\section{Expansion of a collisional pulsed sheath: density and mean free path from the motion of the edge}

A negative voltage step on a target immersed in a plasma drives the electrons back and leaves a sheath of ions, whose edge advances into the plasma as the ions are collected. When the ions collide many times on their way across, the advance depends on two properties of the discharge, the plasma density $n$ and the ion mean free path $\lambda$. We derive the law of the advance, invert it to obtain $n$ and $\lambda$ from readings of thickness and charge, and follow the errors of the readings through to the inferred values.

\subsection{The model}

The target is a plane held at the potential $-V$, with $V>0$, from $t=0$ onwards. The plasma is uniform and at zero potential. It contains one species of singly charged ions of mass $M$, which are at rest until the sheath reaches them, so that there is no Bohm drift. The electron density falls from $n$ to zero at a sharp edge a distance $s(t)$ from the target, the field vanishes at this edge, and $s=0$ before the pulse. There is no ionization in the sheath, and the target emits no electrons. The coordinate $x$ runs from the edge ($x=0$) to the target ($x=s$). The field $E$, the ion drift velocity $u$ and the ion current density $J$ are counted positive towards the target. We use SI units, and $e>0$ is the elementary charge.

The ions undergo charge exchange with a gas whose molecules are taken to be at rest. Each collision replaces a moving ion by one at rest, and the mean free path $\lambda$ does not depend on speed. Collisions therefore remove ions of speed $v$ at the rate $v/\lambda$ and return them at $v=0$. In a uniform field the stationary velocity distribution obeys, for $v>0$,
\begin{equation}
\frac{eE}{M}\frac{df}{dv}=-\frac{v}{\lambda}f ,
\qquad\text{so that}\qquad
f\propto\exp\left(-\frac{Mv^2}{2e\lambda E}\right).
\label{eq:dist}
\end{equation}
The mean of $v$ over this half Gaussian is the drift velocity,
\begin{equation}
u=\sqrt{\frac{2e\lambda E}{\pi M}}=K\sqrt{E},
\qquad K=\sqrt{\frac{2e\lambda}{\pi M}} .
\label{eq:drift}
\end{equation}
The flux $vf\,dv$ through a plane is an exponential distribution in the kinetic energy, with mean $e\lambda E$. We treat the ions in the sheath as a fluid that obeys Eq.~\eqref{eq:drift} with the local field. This presumes that the field changes little during a free flight, and in particular that $\lambda\ll s$.

The charge drawn from the supply follows from counting ions. By the time $t$ the edge has uncovered $ns$ ions per unit area. By Gauss's law those still in the sheath carry the charge $\varepsilon_0E_t$ per unit area, where $E_t$ is the field at the target. The remainder, $ens-\varepsilon_0E_t$, has been collected. The supply has neutralized the collected ions and has also provided the surface charge $-\varepsilon_0E_t$, so the magnitude of the charge it has delivered per unit area is
\begin{equation}
Q=ens .
\label{eq:charge}
\end{equation}
The drift law has not entered this relation.

\subsection{The expansion law}

We now make the quasi-static assumption that at each instant the current density $J=en_iu$ is independent of $x$, where $n_i$ is the ion density in the sheath. Gauss's law and Eq.~\eqref{eq:drift} then give
\begin{equation}
\varepsilon_0\frac{dE}{dx}=en_i=\frac{J}{K\sqrt{E}},
\qquad
E(x)=\left(\frac{3Jx}{2\varepsilon_0K}\right)^{2/3},
\label{eq:field}
\end{equation}
where $E(0)=0$ has been used. Since $E\propto x^{2/3}$, the integral of the field across the sheath is $V=\tfrac35 sE_t$, or $E_t=\tfrac{5}{3}(V/s)$. Setting $x=s$ in Eq.~\eqref{eq:field} and solving for the current gives the collisional Child law,
\begin{equation}
J=C\varepsilon_0\sqrt{\frac{2e\lambda}{\pi M}}\;\frac{V^{3/2}}{s^{5/2}},
\qquad C=\frac23\left(\frac53\right)^{3/2}.
\label{eq:child}
\end{equation}
The ions that carry this current are supplied by the advance of the edge, so $J=en\dot s$. At constant $V$ the product $s^{5/2}\dot s$ is then constant, and integration from any time $t_1$ at which the premises hold yields
\begin{equation}
s^{7/2}(t)=s^{7/2}(t_1)+G\,(t-t_1),
\qquad
G=\frac{7C\varepsilon_0KV^{3/2}}{2en}.
\label{eq:law}
\end{equation}
This is the expansion law: $s^{7/2}$ grows linearly in time. At long times $s$ approaches $(Gt)^{2/7}$ and the current falls as $t^{-5/7}$.

The condition for a uniform current follows from the same solution. The ion current at the target is the rate of change of the collected charge $ens-\varepsilon_0E_t$. With $E_t=\tfrac{5}{3}(V/s)$ this rate is $en\dot s\,(1+\eta)$, where
\begin{equation}
\eta=\frac{5\varepsilon_0V}{3ens^2}=\frac56\left(\frac{s_0}{s}\right)^2,
\qquad
s_0=\sqrt{\frac{2\varepsilon_0V}{en}} .
\label{eq:eta}
\end{equation}
The length $s_0$ is the thickness of a sheath whose ions have not yet moved, for which $E=enx/\varepsilon_0$. The current leaving the sheath agrees with the current entering it when $\eta\ll1$. The range of Eq.~\eqref{eq:law} is thus set by the two conditions $\lambda\ll s$ and $\eta\ll1$.

Two consequences shape the inverse problem. First, $\eta=5/6$ at $s=s_0$, so Eq.~\eqref{eq:law} cannot be continued back to the start of the pulse. Its constant of integration has to be fitted freely and cannot be identified with $s_0^{7/2}$ to find the density. Second, at known $V$ and $M$ the slope $G$ depends on the unknowns through the ratio $\sqrt\lambda/n$. Doubling $n$ and quadrupling $\lambda$ leaves the curve unchanged. A second observable is needed to separate them, and Eq.~\eqref{eq:charge} provides one.

\subsection{The data and their inversion}

Consider a model nitrogen discharge at a pressure $p=10$~Pa and a gas temperature $T_g=300$~K, with $\mathrm{N_2^+}$ ions of mass $M=28$~amu and a pulse of $V=10$~kV. The readings are made for this exercise and rounded as data would be. Table~\ref{tab:data} lists the thickness $s_i$ at six times $t_i$. Between the first and the last of these times the supply delivers the charge per unit area
\begin{equation}
q=Q(t_6)-Q(t_1)=1.92 \times 10^{-5}\ \mathrm{C\,m^{-2}} .
\label{eq:qdata}
\end{equation}
Each thickness has a standard error $\sigma_s=0.3$~mm. The relative standard errors of the charge and the voltage are $\Delta_q=2\%$ and $\Delta_V=1\%$. All these errors are independent, and the times, $M$, $p$ and $T_g$ are taken as free of error. The task is to find $n$ and $\lambda$ with their uncertainties.

\begin{table}[h]
\centering
\caption{Sheath thicknesses made for the exercise, and the values of the fitted expansion law.}
\label{tab:data}
\begin{tabular}{lcccccc}
\hline
$t_i$ ($\mu$s) & 2.0 & 4.0 & 6.0 & 8.0 & 10.0 & 12.0 \\
reading $s_i$ (mm) & 31.2 & 37.1 & 42.1 & 45.8 & 48.1 & 51.1 \\
fit (mm) & 31.06 & 37.49 & 41.96 & 45.47 & 48.42 & 50.97 \\
\hline
\end{tabular}
\end{table}

We describe the fitted curve by its thicknesses at the two ends of the interval, $a=s(t_1)$ and $b=s(t_6)$. With $\tau=t_6-t_1$ and $\theta_i=(t_i-t_1)/\tau$, Eq.~\eqref{eq:law} reads
\begin{equation}
s^{7/2}(t_i)=(1-\theta_i)\,Y_a+\theta_i\,Y_b,
\qquad Y_a=a^{7/2},\quad Y_b=b^{7/2},
\label{eq:linear}
\end{equation}
which is linear in the two parameters. To first order in $\sigma_s$ the transformed reading $y_i=s_i^{7/2}$ has the standard error $\sigma_i=\tfrac72s_i^{5/2}\sigma_s$. Equal errors in thickness therefore become unequal errors in $y_i$, and the fit must be weighted. Let $\mathbf d$ be the column with entries $y_i/\sigma_i$, let $\mathsf X$ be the matrix with rows $(1-\theta_i,\ \theta_i)/\sigma_i$, and let $\mathbf Y=(Y_a,Y_b)^{\mathsf T}$. Setting the gradient of $\chi^2=|\mathbf d-\mathsf X\mathbf Y|^2$ to zero gives
\begin{equation}
\mathbf Y=\mathsf P\,\mathsf X^{\mathsf T}\mathbf d,
\qquad
\mathsf P=(\mathsf X^{\mathsf T}\mathsf X)^{-1}.
\label{eq:fit}
\end{equation}
The result is $a=31.06$~mm and $b=50.97$~mm, with $\chi^2=4.7$. For Gaussian errors and four degrees of freedom $\chi^2$ has the mean 4 and the standard deviation $\sqrt8$. The value found lies within one standard deviation of the mean, so the readings are compatible with linear growth of $s^{7/2}$.

Equation~\eqref{eq:charge} now gives the density, and Eq.~\eqref{eq:linear} gives the slope:
\begin{equation}
n=\frac{q}{e\,(b-a)},
\qquad
G=\frac{b^{7/2}-a^{7/2}}{\tau}.
\label{eq:nG}
\end{equation}
Solving the second part of Eq.~\eqref{eq:law} for $K$ and using $\lambda=\pi MK^2/(2e)$ gives the mean free path,
\begin{equation}
\lambda=\frac{2\pi}{49\,C^2}\,\frac{Me\,n^2G^2}{\varepsilon_0^2V^3}.
\label{eq:lambda}
\end{equation}
The data yield $G=24.6\ \mathrm{cm^{7/2}}/\mu\mathrm{s}$ and
\begin{equation}
n=6.02 \times 10^{15}\ \mathrm{m^{-3}},
\qquad
\lambda^{(0)}=1.30\ \mathrm{mm}.
\label{eq:values}
\end{equation}
The superscript marks an estimate of lowest order in $\eta$.

The inferred values allow the two conditions of the law to be checked. The ratio $\lambda^{(0)}/s$ falls from $0.042$ to $0.026$ over the interval. The density gives $s_0=13.6$~mm, so $\eta$ falls from $\eta_a=0.16$ to $\eta_b=0.059$. The effect of this finite $\eta$ is calculated after the random errors.

\subsection{Propagation of the errors}

We work to first order in the errors. The entries of $\mathbf d$ have independent errors of unit variance, so by Eq.~\eqref{eq:fit} the covariance matrix of $\mathbf Y$ is $\mathsf P\mathsf X^{\mathsf T}\mathsf X\mathsf P=\mathsf P$. Since $\delta\ln a=\tfrac27\,\delta Y_a/Y_a$, and likewise for $b$, the column $\boldsymbol\xi=(\delta\ln a,\ \delta\ln b)^{\mathsf T}$ has the covariance matrix
\begin{equation}
S_{jk}=\frac{4}{49}\,\frac{P_{jk}}{Y_jY_k},
\qquad j,k\in\{a,b\}.
\label{eq:S}
\end{equation}
The standard errors of $a$ and $b$ come out as $0.27$~mm and $0.18$~mm, with the correlation coefficient $-0.29$.

Put $r=a/b$. Logarithmic differentiation of Eq.~\eqref{eq:nG} gives
\begin{equation}
\delta\ln n=\delta\ln q+\mathbf c_n^{\mathsf T}\boldsymbol\xi,
\qquad
\mathbf c_n=\frac{1}{1-r}\begin{pmatrix}r\\-1\end{pmatrix},
\label{eq:cn}
\end{equation}
\begin{equation}
\delta\ln G=\mathbf c_G^{\mathsf T}\boldsymbol\xi,
\qquad
\mathbf c_G=\frac{7}{2\,(1-r^{7/2})}\begin{pmatrix}-r^{7/2}\\1\end{pmatrix}.
\label{eq:cG}
\end{equation}
By Eq.~\eqref{eq:lambda}, $\lambda\propto n^2G^2/V^3$, and hence
\begin{equation}
\delta\ln\lambda=2\,\delta\ln q-3\,\delta\ln V+\mathbf c_\lambda^{\mathsf T}\boldsymbol\xi,
\qquad
\mathbf c_\lambda=2\,(\mathbf c_n+\mathbf c_G).
\label{eq:cl}
\end{equation}
For the present data $r=0.609$, and the sensitivities are $\mathbf c_n=(1.56,\ -2.56)^{\mathsf T}$, $\mathbf c_G=(-0.75,\ 4.25)^{\mathsf T}$ and $\mathbf c_\lambda=(1.62,\ 3.38)^{\mathsf T}$.

The errors of $q$, of $V$ and of the thicknesses are independent of one another. Squaring Eqs.~\eqref{eq:cn} and \eqref{eq:cl} and averaging therefore gives the relative standard errors of the two parameters,
\begin{equation}
\Delta_n^2=\Delta_q^2+\mathbf c_n^{\mathsf T}\mathsf S\,\mathbf c_n,
\qquad
\Delta_\lambda^2=4\Delta_q^2+9\Delta_V^2+\mathbf c_\lambda^{\mathsf T}\mathsf S\,\mathbf c_\lambda ,
\label{eq:var}
\end{equation}
and averaging their product gives the covariance,
\begin{equation}
\langle\delta\ln n\;\delta\ln\lambda\rangle
=2\Delta_q^2+\mathbf c_n^{\mathsf T}\mathsf S\,\mathbf c_\lambda .
\label{eq:cov}
\end{equation}
Table~\ref{tab:budget} lists the contributions. The charge reading is the largest source of error in $\lambda$. It also supplies the larger term of Eq.~\eqref{eq:cov}, which gives $n$ and $\lambda$ the correlation coefficient $0.62$: a charge read too high raises both.

\begin{table}[h]
\centering
\caption{Contributions to the relative standard errors, in percent. They add in quadrature.}
\label{tab:budget}
\begin{tabular}{lcc}
\hline
source & $\Delta_n$ & $\Delta_\lambda$ \\
\hline
thicknesses & 1.8 & 1.6 \\
charge & 2.0 & 4.0 \\
voltage & 0 & 3.0 \\
\hline
total & 2.7 & 5.2 \\
\hline
\end{tabular}
\end{table}

The thicknesses contribute less to the error of $\lambda$ than the separate errors of $n$ and $G$ would suggest. Corresponding entries of $\mathbf c_n$ and $\mathbf c_G$ have opposite signs. An error in $a$ alone or in $b$ alone therefore moves $n$ and $G$ in opposite directions, and the two changes partly cancel in the product $nG$. Treating $n$ and $G$ as independent would put the thickness contribution at $5.1\%$ instead of $1.6\%$. The cancellation is seen most simply for a short interval. As $r\to1$ the entries of $\mathbf c_n$ and $\mathbf c_G$ diverge as $1/(1-r)$, while both entries of $\mathbf c_\lambda$ tend to $5/2$. At fixed relative errors of the readings, a short interval thus still determines $\lambda$, whereas $n$ requires the edge to move by much more than the error in its position.

An error common to all thicknesses is not contained in $\mathsf S$. If the length scale is wrong by a constant factor, $a$ and $b$ change by that factor and $\chi^2$ gives no warning, because the rescaled curve again has the form of Eq.~\eqref{eq:law}. The entries of $\mathbf c_n$ add up to $-1$ and those of $\mathbf c_\lambda$ to five. A small relative error of the length scale therefore enters $n$ with the opposite sign and enters $\lambda$ multiplied by five. The ion mass is a similar hidden input. Equation~\eqref{eq:lambda} fixes the ratio $\lambda/M$, so the same readings interpreted with $\mathrm{N^+}$ ions would give half the mean free path and the same density.

\subsection{Correction for the finite transit time}

To find the bias caused by finite $\eta$, we drop the assumption of a uniform current and follow individual layers of the ion fluid. Label a layer by the distance $w$ that the edge has advanced since uncovering it. Layers do not overtake one another, because a layer nearer the target lies in a stronger field and moves faster. There are thus $nw$ ions per unit area between the layer and the edge. The field at the layer is $enw/\varepsilon_0$, and its speed is $\kappa\sqrt w$ with $\kappa=K\sqrt{en/\varepsilon_0}$.

Let $g(s)=1/\dot s$, so that the edge takes the time $g\,dw'$ to advance by $dw'$. The distance of the layer from the edge is the advance of the edge plus the path of the layer,
\begin{equation}
x(w)=w+\kappa\int_0^w\sqrt{w'}\;g(s-w+w')\,dw' .
\label{eq:layer}
\end{equation}
The layer now arriving at the target has $w=\beta s$, where $\beta=\varepsilon_0E_t/(ens)$ equals $\eta$ in lowest order. Hence $w/s$ is small throughout the sheath, and $g$ may be expanded about $s$. In the correction term we may use the lowest-order form $g\propto s^{5/2}$, which gives $g(s-w+w')=g(s)\,[1-5(w-w')/(2s)]$. The integral is then elementary:
\begin{equation}
x(w)=w+\frac23\,\kappa\,g(s)\,w^{3/2}\left(1-\frac ws\right).
\label{eq:xw}
\end{equation}
In the condition $x(\beta s)=s$ a common factor $1-\beta$ cancels, leaving
\begin{equation}
\dot s=\frac23\,\kappa\,\beta^{3/2}s^{1/2}.
\label{eq:sdot}
\end{equation}
The voltage fixes $\beta$. Using Eq.~\eqref{eq:sdot} to eliminate $g$ from Eq.~\eqref{eq:xw}, we find
\begin{equation}
V=\frac{en}{\varepsilon_0}\int_0^{\beta s}w\,\frac{dx}{dw}\,dw
=\frac{ens^2}{\varepsilon_0}\left(\frac35\beta-\frac{3}{14}\beta^2\right).
\label{eq:Vbeta}
\end{equation}
By Eq.~\eqref{eq:eta} this says $\eta=\beta-\tfrac{5}{14}\beta^2$, or $\beta=\eta\,(1+\tfrac{5}{14}\eta)$ to the same order. With $\beta=\eta$, Eq.~\eqref{eq:sdot} reproduces Eq.~\eqref{eq:law}. With the next term included it becomes
\begin{equation}
\frac{d}{dt}\,s^{7/2}=G\left(1+\frac{15}{28}\,\eta\right).
\label{eq:corrected}
\end{equation}

The slope obtained from the end thicknesses in Eq.~\eqref{eq:nG} is therefore the true $G$ multiplied by $1+\tfrac{15}{28}\bar\eta$, where $\bar\eta$ is the time average of $\eta$ over the interval. Along the lowest-order curve $dt\propto s^{5/2}ds$, so
\begin{equation}
\bar\eta=\frac{35}{18}\,s_0^2\,\frac{b^{3/2}-a^{3/2}}{b^{7/2}-a^{7/2}}=0.088.
\label{eq:etabar}
\end{equation}
The density needs no correction, since Eq.~\eqref{eq:charge} holds for any $\eta$. The mean free path is proportional to $G^2$, and its corrected value is
\begin{equation}
\lambda^{(1)}=\frac{\lambda^{(0)}}{\left(1+\tfrac{15}{28}\bar\eta\right)^2}
=(1.19\pm0.06)\ \mathrm{mm}.
\label{eq:lambda1}
\end{equation}
The relative error quoted is $\Delta_\lambda$, which is unchanged in lowest order. The correction lowers the estimate by $8.8\%$, which exceeds the standard error. An acceptable $\chi^2$ thus does not show that the parameters of the lowest-order law are free of bias.

A whole curve of pairs $(n,\lambda)$ fits the same thicknesses, and only the charge reading, drawn as the vertical line at $n=6.02 \times 10^{15}\ \mathrm{m^{-3}}$, selects one of them. The upper curve in the figure is Eq.~\eqref{eq:lambda} at the fitted $G=24.6\ \mathrm{cm^{7/2}}/\mu\mathrm{s}$, with $V=10$~kV and $M=28$~amu, and the lower curve includes the transit-time correction, with $\bar\eta\propto1/n$ at fixed $a$ and $b$. They cross the line at $\lambda^{(0)}=1.30$~mm and $\lambda^{(1)}=1.19$~mm.

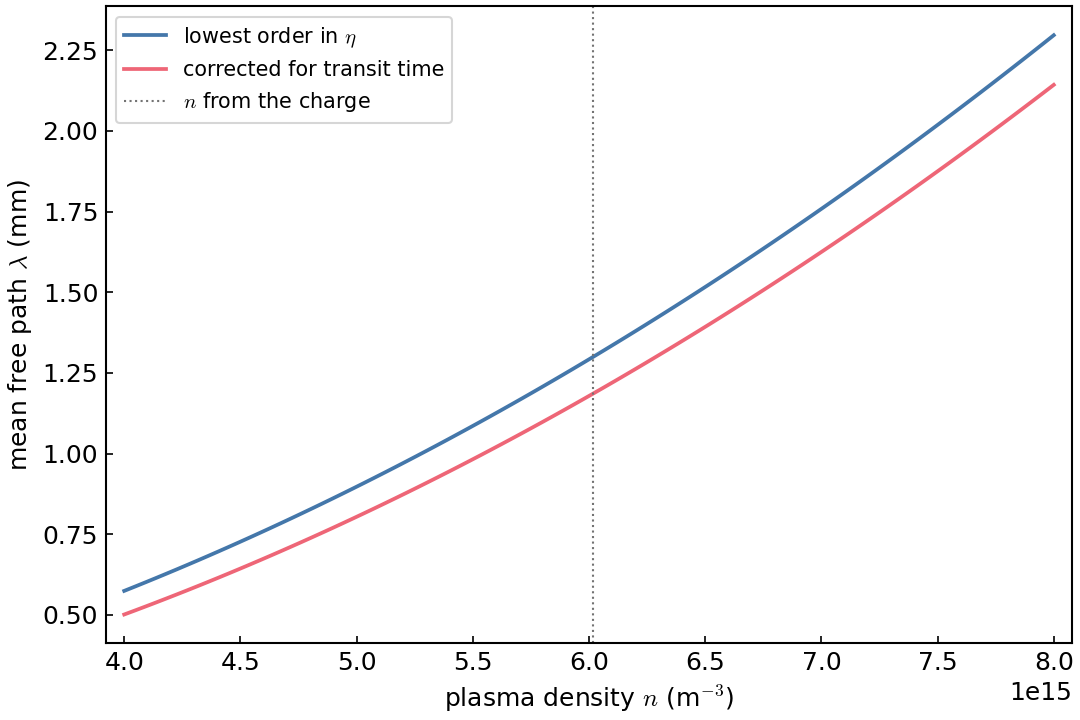

\subsection{Dependence on the premise of ions at rest}

Suppose instead that the plasma ions approach the sheath with a uniform velocity $u_0$. The edge then takes in the current $en(\dot s+u_0)$, and the delivered charge is
\begin{equation}
q=en\,(b-a+u_0\tau).
\label{eq:qdrift}
\end{equation}
Equation~\eqref{eq:nG} would overestimate the density by the factor $1+u_0/\bar v$, where $\bar v=(b-a)/\tau=1.99$~km/s is the mean speed of the edge. For an assumed electron temperature of $k_BT_e=1$~eV, the Bohm speed $\sqrt{k_BT_e/M}$ is $1.86$~km/s, and a drift of this size would make the factor $1.9$. The bias stays below the standard error of $n$ if $u_0<\bar v\Delta_n=54$~m/s. The density in Eq.~\eqref{eq:values} is therefore conditional on the absence of drift.

The estimate $\lambda^{(0)}$ does not share this dependence, provided that Eq.~\eqref{eq:child} still holds and that the fitted curve represents $s(t)$. Integrating Eq.~\eqref{eq:child} along that curve gives
\begin{equation}
q=C\varepsilon_0KV^{3/2}\int_{t_1}^{t_6}\frac{dt}{s^{5/2}}
=C\varepsilon_0KV^{3/2}\,\frac{7\,(b-a)}{2G},
\label{eq:qchild}
\end{equation}
where $G$ now stands for the fitted slope. Neither the true density nor $u_0$ appears here. Solving for $K$ returns the same value as Eqs.~\eqref{eq:nG} and \eqref{eq:lambda}.

\subsection{Cross section, impact energy and dose}

For an ideal gas the molecular density is $p/(k_BT_g)$, so the corrected mean free path corresponds to the charge-exchange cross section
\begin{equation}
\sigma_{\mathrm{cx}}=\frac{k_BT_g}{p\,\lambda^{(1)}}=3.5 \times 10^{-19}\ \mathrm{m^2},
\label{eq:sigma}
\end{equation}
with the relative error $\Delta_\lambda$. This value belongs to the model discharge and its constructed readings.

The mean energy of the ions striking the target is $e\lambda E_t$, which in lowest order is $\tfrac{5}{3}(\lambda/s)\,eV$. With $\lambda^{(1)}$ it falls from $640$~eV at $t_1$ to $390$~eV at $t_6$. Both values are below a tenth of the energy $eV$ that an ion would gain by crossing the sheath without a collision.

The number of ions collected per unit area is $ns-\varepsilon_0E_t/e$. Its increase between $t_1$ and $t_6$ is the ion dose for that interval. To first order in $\eta$ it is
\begin{equation}
\Phi=n\,(b-a)+\frac{5\varepsilon_0V}{3e}\left(\frac1a-\frac1b\right)
=\frac qe\left(1+\sqrt{\eta_a\eta_b}\right)
=1.31 \times 10^{10}\ \mathrm{cm^{-2}}.
\label{eq:dose}
\end{equation}
The dose exceeds $q/e$ by $9.7\%$, because the expanding sheath holds fewer ions at the end of the interval than at the beginning, and the difference has reached the target.